\section*{Self-similar germanium pile-up under parabolic oxidation}

\subsection*{Premises and conventions}

A thick Si$_{1-x_0}$Ge$_{x_0}$ alloy is oxidised from its surface. The coordinate $z$ points into the alloy and is fixed to the lattice deep inside it, with $z=0$ at the original surface. The oxide/alloy interface lies at $z=s(t)$, and the alloy occupies $z>s(t)$. The symbol $x(z,t)$ denotes the germanium fraction of the lattice sites, so the silicon fraction is $1-x$. The derivation rests on five premises.

\begin{enumerate}
\item The alloy is a single solid phase with a site density $N$ that does not depend on $x$.
\item Silicon and germanium interdiffuse by equal and opposite fluxes, with a constant interdiffusivity $D$. The germanium flux is $J=-ND\,\partial x/\partial z$.
\item The alloy is semi-infinite and starts with the uniform fraction $x_0$, where $0<x_0<1$.
\item The oxide takes up silicon and no germanium (total rejection).
\item The interface recedes parabolically from $t=0$:
\begin{equation}
s(t)=2L\sqrt{Dt},\qquad L>0 .
\label{eq:s}
\end{equation}
\end{enumerate}

The dimensionless number $L$ compares the recession of the interface with the diffusion length $2\sqrt{Dt}$. The goal is the interface fraction $x_s=x(s(t),t)$.

\subsection*{Step 1: the balance at the moving interface}

Conservation of germanium inside the alloy, with constant $N$ and $D$, gives
\begin{equation}
\frac{\partial x}{\partial t}=D\,\frac{\partial^2 x}{\partial z^2},\qquad z>s(t).
\label{eq:diff}
\end{equation}
Consider the germanium per unit area between the interface and a fixed plane $z=Z$. Its lower limit moves, so Leibniz's rule and \eqref{eq:diff} give
\begin{equation}
\frac{d}{dt}\int_{s}^{Z}Nx\,dz
=-Nx_s\frac{ds}{dt}
+ND\left.\frac{\partial x}{\partial z}\right|_{Z}
-ND\left.\frac{\partial x}{\partial z}\right|_{s}.
\end{equation}
The second term on the right is the germanium entering through the plane $Z$. The other two terms together are the exchange with the oxide, which is zero under total rejection. Hence
\begin{equation}
-D\left.\frac{\partial x}{\partial z}\right|_{s}=x_s\,\frac{ds}{dt}.
\label{eq:stefan}
\end{equation}
The germanium swept up by the interface must diffuse into the alloy. The right side is positive, so $x$ falls with depth at the interface.

The alloy loses $N\,ds/dt$ sites per unit area and time. Since no germanium leaves, all the atoms lost are silicon. A recession $s$ therefore delivers $Ns$ silicon atoms per unit area to the oxide.

\subsection*{Step 2: reduction to one variable}

Try a profile that depends on depth and time through one combination,
\begin{equation}
x(z,t)=f(\eta),\qquad \eta=\frac{z}{2\sqrt{Dt}} .
\end{equation}
By \eqref{eq:s} the interface sits at the fixed value $\eta=L$, so such a profile has a constant interface fraction $x_s=f(L)$. The derivatives are
\begin{equation}
\frac{\partial x}{\partial t}=-\frac{\eta}{2t}f'(\eta),\qquad
\frac{\partial^2 x}{\partial z^2}=\frac{1}{4Dt}f''(\eta).
\end{equation}
Inserted into \eqref{eq:diff}, they leave an equation without explicit time:
\begin{equation}
f''+2\eta f'=0 .
\end{equation}
This is a first-order equation for $f'$, with the solution $f'\propto e^{-\eta^2}$. A second integration gives a constant plus a multiple of the complementary error function
\begin{equation}
\operatorname{erfc}\eta=\frac{2}{\sqrt{\pi}}\int_\eta^\infty e^{-q^2}\,dq .
\end{equation}
For any fixed $z>0$, $\eta\to\infty$ as $t\to0$. The same limit describes great depth at fixed time. Both the initial and the far condition therefore require $f(\infty)=x_0$, and
\begin{equation}
x(z,t)=x_0+A\operatorname{erfc}\!\left(\frac{z}{2\sqrt{Dt}}\right).
\label{eq:profile}
\end{equation}

\subsection*{Step 3: the amplitude and the interface fraction}

The remaining constant $A$ follows from \eqref{eq:stefan}. From \eqref{eq:profile} and \eqref{eq:s},
\begin{equation}
-D\left.\frac{\partial x}{\partial z}\right|_{s}
=A\sqrt{\frac{D}{\pi t}}\,e^{-L^2},
\qquad
\frac{ds}{dt}=L\sqrt{\frac{D}{t}} .
\end{equation}
Both carry the factor $\sqrt{D/t}$, which cancels in the balance:
\begin{equation}
\frac{A}{\sqrt{\pi}}\,e^{-L^2}=L\left(x_0+A\operatorname{erfc}L\right).
\label{eq:A}
\end{equation}
This cancellation allows one constant $A$ to satisfy the condition at all times. Define
\begin{equation}
g(L)=\sqrt{\pi}\,L\,e^{L^2}\operatorname{erfc}L .
\label{eq:g}
\end{equation}
Multiplying \eqref{eq:A} by $\sqrt{\pi}\,e^{L^2}$ and collecting the terms in $A$ gives
\begin{equation}
A=\frac{\sqrt{\pi}\,L\,e^{L^2}}{1-g(L)}\,x_0 .
\end{equation}
Since $A\operatorname{erfc}L=x_0\,g/(1-g)$, the interface fraction is
\begin{equation}
\boxed{\;x_s=x_0+A\operatorname{erfc}L
=\frac{x_0}{1-\sqrt{\pi}\,L\,e^{L^2}\operatorname{erfc}L}\;}
\label{eq:xs}
\end{equation}

\subsection*{Step 4: germanium inventory and pile-up width}

The result can be checked against the total germanium content. Integration by parts gives
\begin{equation}
\int_L^\infty\operatorname{erfc}\eta\,d\eta
=\frac{e^{-L^2}}{\sqrt{\pi}}-L\operatorname{erfc}L .
\end{equation}
By \eqref{eq:A}, $A$ times this integral equals $x_0L$. With $dz=2\sqrt{Dt}\,d\eta$,
\begin{equation}
\int_s^\infty(x-x_0)\,dz=2\sqrt{Dt}\;x_0L=x_0s .
\end{equation}
The excess germanium in the alloy equals the germanium originally held in the consumed layer. Define the width $w$ of the pile-up as that of a rectangle with the same excess and the height $x_s-x_0$:
\begin{equation}
w=\frac{x_0\,s}{x_s-x_0} .
\label{eq:w}
\end{equation}
Since $x_s$ is constant, $w$ grows as $\sqrt{t}$, in step with $s$.

\subsection*{Step 5: the admissible range of $L$}

A site fraction cannot exceed 1. To see what this demands, substitute $q=L+u$ in the integral for $\operatorname{erfc}L$, and then $v=2Lu$:
\begin{equation}
g(L)=2L\int_0^\infty e^{-u^2-2Lu}\,du
=\int_0^\infty e^{-v}\,e^{-v^2/(4L^2)}\,dv .
\label{eq:int}
\end{equation}
The last integrand rises with $L$ at every $v>0$ and stays below $e^{-v}$. Hence $g$ increases strictly and remains below 1, so the denominator of \eqref{eq:xs} is positive and $x_s$ increases with $L$.

For $y>0$, integrating $1-q<e^{-q}<1$ over $0<q<y$ gives $y-y^2/2<1-e^{-y}<y$. Apply this with $y=v^2/(4L^2)$ to
\begin{equation}
1-g=\int_0^\infty e^{-v}\left(1-e^{-v^2/(4L^2)}\right)dv .
\end{equation}
The integrals of $v^2e^{-v}$ and $v^4e^{-v}$ are $2!$ and $4!$, so
\begin{equation}
\frac{1}{2L^2}-\frac{3}{4L^4}<1-g(L)<\frac{1}{2L^2} .
\label{eq:bounds}
\end{equation}
Thus $g$ runs from 0 at $L=0$ to 1 as $L\to\infty$. Exactly one value $L_{\max}$ gives $x_s=1$:
\begin{equation}
g(L_{\max})=1-x_0 .
\label{eq:Lmax}
\end{equation}
The self-similar profile is physical for $L\le L_{\max}$. For larger $L$, interdiffusion cannot carry the rejected germanium away at any interface fraction up to 1, and the premises admit no physical self-similar profile.

\subsection*{Step 6: slow and fast recession}

For small $L$, the expansions $e^{L^2}=1+O(L^2)$ and $\operatorname{erfc}L=1-2L/\sqrt{\pi}+O(L^3)$ give $g=\sqrt{\pi}L-2L^2+O(L^3)$. Therefore
\begin{equation}
x_s=x_0\left[1+\sqrt{\pi}\,L+(\pi-2)L^2+O(L^3)\right].
\end{equation}
To first order, the relative enrichment is $\sqrt{\pi}\,L$.

For large $L$, inverting \eqref{eq:bounds} gives, when $L^2>3/2$,
\begin{equation}
2L^2<\frac{x_s}{x_0}<\frac{2L^2}{1-3/(2L^2)},
\qquad\text{so}\qquad
\frac{x_s}{2L^2x_0}\to1 .
\end{equation}
The lower bound holds for every $L>0$. At $x_s=1$ it yields $L_{\max}<1/\sqrt{2x_0}$. The large-$L$ limit is therefore compatible with $x_s\le1$ when $x_0$ tends to zero along with it, so that $L$ stays below $L_{\max}$.

\subsection*{Step 7: $L$ from the oxide growth rate}

Let $r$ be the oxide volume per silicon atom divided by the alloy volume per site. The $Ns$ silicon atoms then form an oxide of thickness $X=rs$. Suppose that water crosses this oxide by steady diffusion, that it reacts fast at the interface, and that its solubility at the outer surface is proportional to the steam partial pressure $p$ (Henry's law). The flux is then proportional to $p/X$, and so is $dX/dt$. Integration from $X=0$ gives
\begin{equation}
X^2=Bt,\qquad B\propto p .
\end{equation}
With $s=X/r$ and \eqref{eq:s},
\begin{equation}
L=\frac{1}{2r}\sqrt{\frac{B}{D}} .
\label{eq:L}
\end{equation}
If an inert carrier gas reduces the steam pressure to a fraction $\phi$ of its undiluted value, $B$ becomes $\phi B_1$ and $L$ becomes $\sqrt{\phi}\,L_1$, where the index 1 marks undiluted steam.

\subsection*{Numerical illustration: thick Si$_{0.9}$Ge$_{0.1}$ in steam at 1000\,$^\circ$C}

The model uses an assumed parabolic constant $B_1=$ 80~nm$^2$/s for undiluted steam, an assumed interdiffusivity $D=$ 0.1~nm$^2$/s and an assumed volume ratio $r=$ 2.2, all taken to apply at this temperature. The results are those of this model.

\textbf{Admissibility.} Equation \eqref{eq:Lmax} gives $L_{\max}=$ 1.93. For undiluted steam, \eqref{eq:L} gives $L_1=$ 6.43, which is larger. Formula \eqref{eq:xs} would return 8.56, which is not a possible site fraction. A physical self-similar profile requires a steam fraction of at most
\begin{equation}
\phi_{\max}=\left(\frac{L_{\max}}{L_1}\right)^2 ,
\end{equation}
which is 0.0902 here.

\textbf{Diluted steam.} Choose $\phi=$ 0.02. Then $L=\sqrt{\phi}\,L_1=$ 0.909, which lies below $L_{\max}$, and $g(L)=$ 0.731. The interface fraction is
\begin{equation}
x_s=\frac{x_0}{1-g(L)}= 0.372 .
\end{equation}
At this $L$ the first-order small-$L$ form gives 0.261 and the large-$L$ form gives 0.165. Both lie below the full result, so the full expression is the one to use.

The plot below shows the interface fraction $x_s$ against $L$ at fixed $x_0=$ 0.1, together with the two limiting forms. The full result pulls away from the small-$L$ line as $L$ grows and reaches $x_s=1$ at $L_{\max}$, where the large-$L$ form still gives only 0.745.

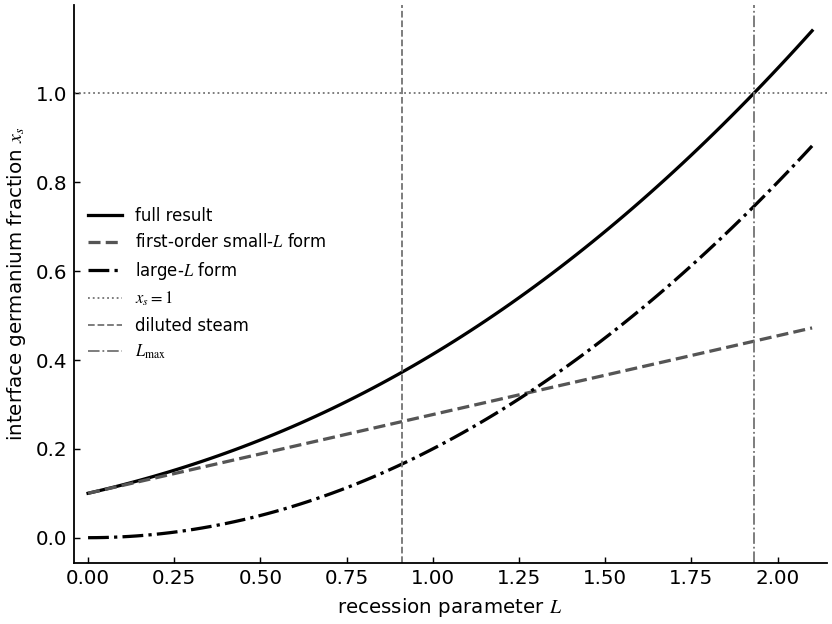

\textbf{Lengths.} After 40000~s the oxide is 253~nm thick, the interface has receded by 115~nm, and the pile-up width from \eqref{eq:w} is 42.3~nm. After four times this time all three lengths have doubled, while the interface fraction is still 0.372.